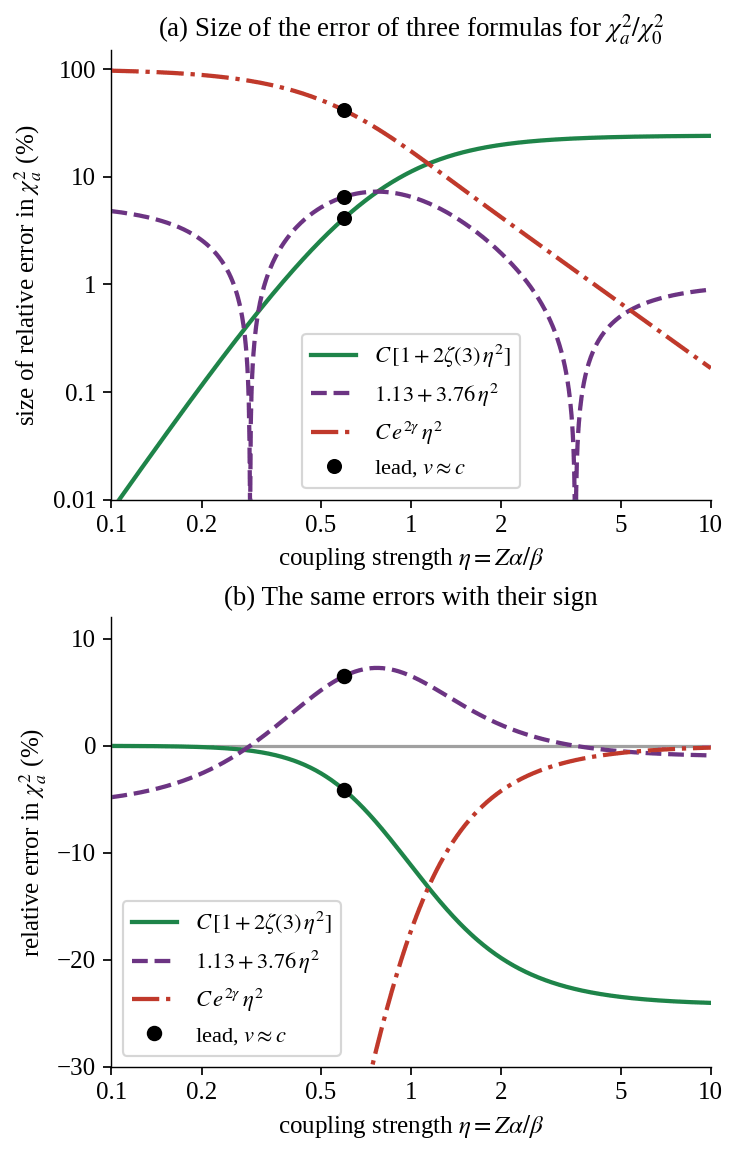

**Goal.** Calculate how strongly lead scatters protons as they slow from nearly $c$ to $0.08c$. The input is the screening angle $\chi_a$, which marks where the atom's electrons cut off Rutherford scattering at small angles. The figure tests three short formulas for $\chi_a^2$ against the full small-angle (eikonal) result for a static Thomas-Fermi atom. Here $\chi_0=\hbar/(pa)$, with $p$ the momentum and $a$ the atomic radius, and $C=1.198$ is the weak-coupling value of $\chi_a^2/\chi_0^2$.

For lead, $\eta=Z\alpha/\beta\approx0.60/\beta$, where $\beta=v/c$. The slowing proton therefore starts at the black markers and moves right.

**Option 1: green, the weak-coupling expansion.** It has the smallest error at the start, and keeps that lead until it meets purple at $\eta\approx0.77$, or $\beta\approx0.78$.

**Option 2: purple, the interpolation.** It is best from there until it meets red, near the right edge of (a). Read $\eta$ at that crossing and divide 0.60 by it: this is the speed at which to change formulas again.

**Option 3: red, the classical limit.** It is best for the slowest protons, and its error keeps shrinking towards the right edge.

**Can the three be joined?** Panel (b) decides. At the second change, both errors have the same sign and size, so the join is smooth. At the first, they have equal size but opposite sign, about 7% each. Changing formulas there makes $\chi_a^2$ jump by a factor $1.07/0.93\approx1.15$. The mean square deflection up to a largest angle $\theta_m$ is proportional to $\ln(\theta_m/\chi_a)-\tfrac12$, which would drop by $\tfrac12\ln1.15\approx0.07$. If that bracket is about 4, the scattering shows a false step of nearly 2% at $\beta\approx0.78$.

**Choice.** Use the full expression throughout:

$$\chi_a^2=C\chi_0^2e^{2f},\qquad f=\eta^2\sum_{n=1}^{\infty}\frac{1}{n(n^2+\eta^2)}.$$

Keep green and red as checks on the code: its results should approach green for light, fast-particle cases and red for slow protons in lead.

**Order of work**

1. Fix $C$ first. A self-consistent charge density of lead gives 1.25 instead of 1.198. Green and red contain $C$ as a factor, so with the new value their error curves stay put. Purple has fixed numbers: its error at the lead marker falls from $+6.5\%$ to about $+2\%$, now smaller than green's. The ranking at the starting point thus depends on the atomic model.
2. Evaluate the sum at about 20 speeds, spaced evenly in $\log\eta$.
3. Repeat with both values of $C$. Since $C$ only multiplies $\chi_a^2$, the bracket should shift by the same $\tfrac12\ln(1.25/1.198)\approx0.02$ at every speed. Any other shift signals an error in the code.